# Remark on the choice of deuterium for detecting trapped atoms

The authors want to detect hydrogen or deuterium trapped beside oxygen in niobium through its heat capacity. They conclude that deuterium, measured near 0.35 K in the superconducting state, is the best choice. Their figure shows how many trapped atoms are needed for the signal to equal the heat of lattice and electrons, or to exceed it tenfold. It is calculated for atoms tunnelling between two sites, all with the same level spacing and in thermal equilibrium.

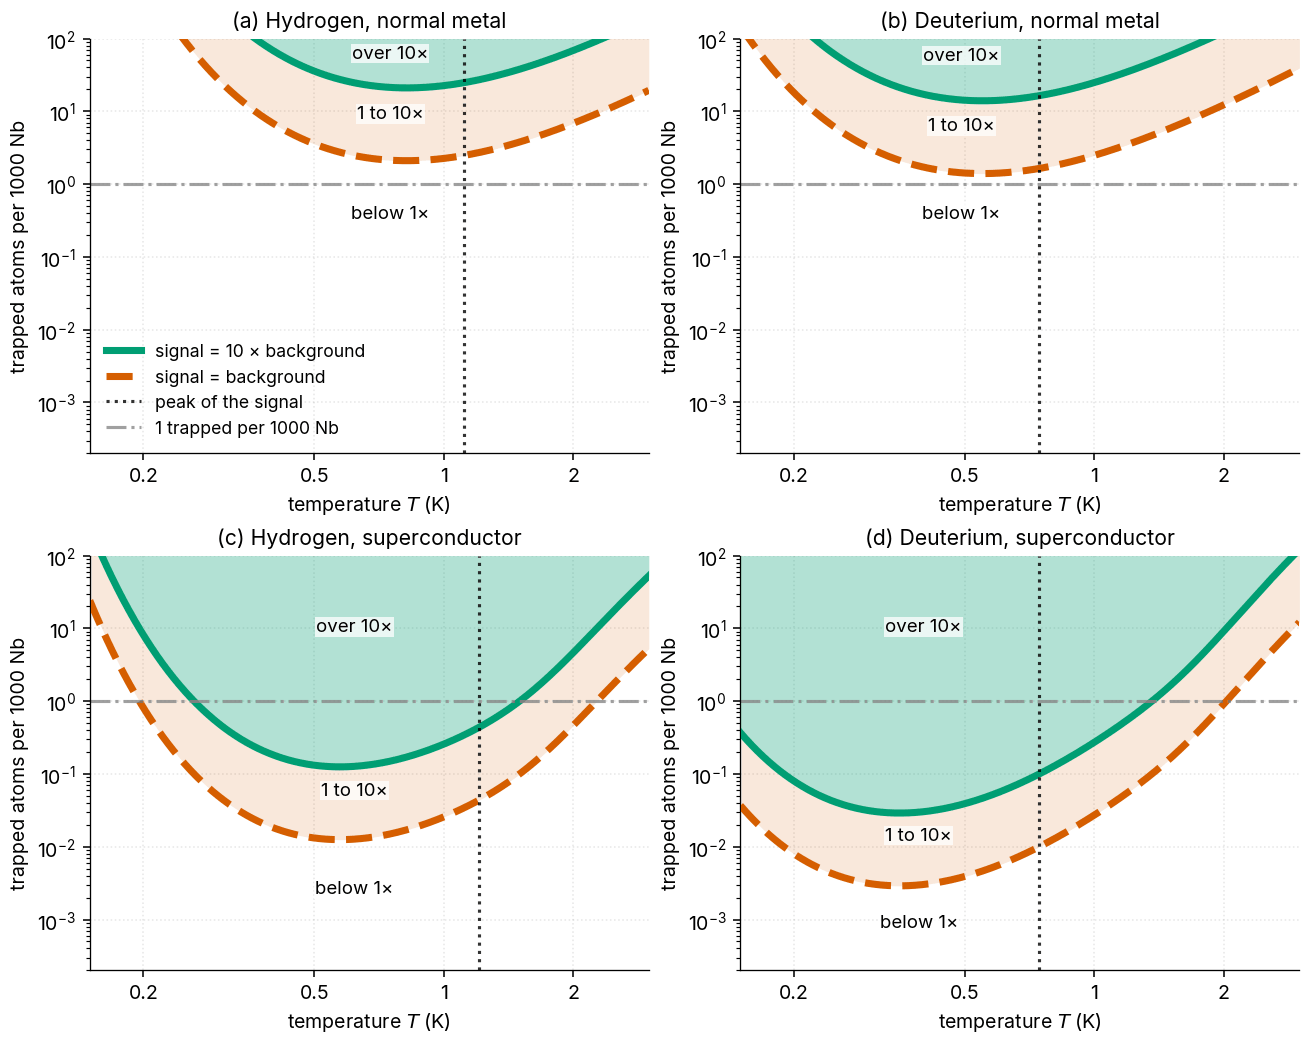

One design choice does follow. At one trapped atom per 1000 Nb, compare the grey line with the dashed curves in the upper and lower rows: the metal must stay superconducting.

The choice of isotope does not follow. The teal minimum is indeed lower in (d) than in (c), but each curve assumes that all the heat of the trapped atoms is absorbed during the measurement. If only a fraction $f$ is absorbed, the required concentration rises by $1/f$. Dividing the teal minimum in (d) by that in (c) therefore gives the fraction at which deuterium loses its lead over fully equilibrated hydrogen: about one quarter.

Deuterium could well fall short of this. In the authors' one-dimensional model, the tunnel splitting drops from 0.20 meV for hydrogen to 0.0049 meV for deuterium. The level spacing falls only from 0.25 to 0.154 meV, because the energy difference between the two sites remains. This smaller spacing gives deuterium its lower minimum in (d), but the lost splitting also slows the uptake of heat. For weak coupling to phonons, the relaxation rate contains the square of the splitting, and this factor alone falls by about $(0.20/0.0049)^2\approx1700$. Whether that matters depends on the absolute rate, which the figure does not contain.

I ask for two additions:

1. **Relaxation times** for both isotopes at the proposed temperatures, set against the measuring time. A practical test is to lengthen the measurement tenfold: a rise in the apparent heat capacity would reveal heat that was being missed.
2. **The level spacing of deuterium in niobium itself.** The model keeps the hydrogen potential and tilt, whereas in the crystal the effective barrier may also change with mass. A different spacing would move the curves in (d).

Until these are available, I would recommend hydrogen in superconducting niobium at one trapped atom per 1000 Nb, measured near the dotted line in (c). The signal is largest there, and the teal curve still lies below the grey line, so the calculated signal is more than ten times the background. Deuterium's calculated advantage is confined to the cold side in any case: follow the teal curves in (c) and (d) to 1 K, and they require nearly the same concentration. Deuterium becomes the better choice for work near 0.35 K if the longer measurement shows that enough of its heat arrives in time.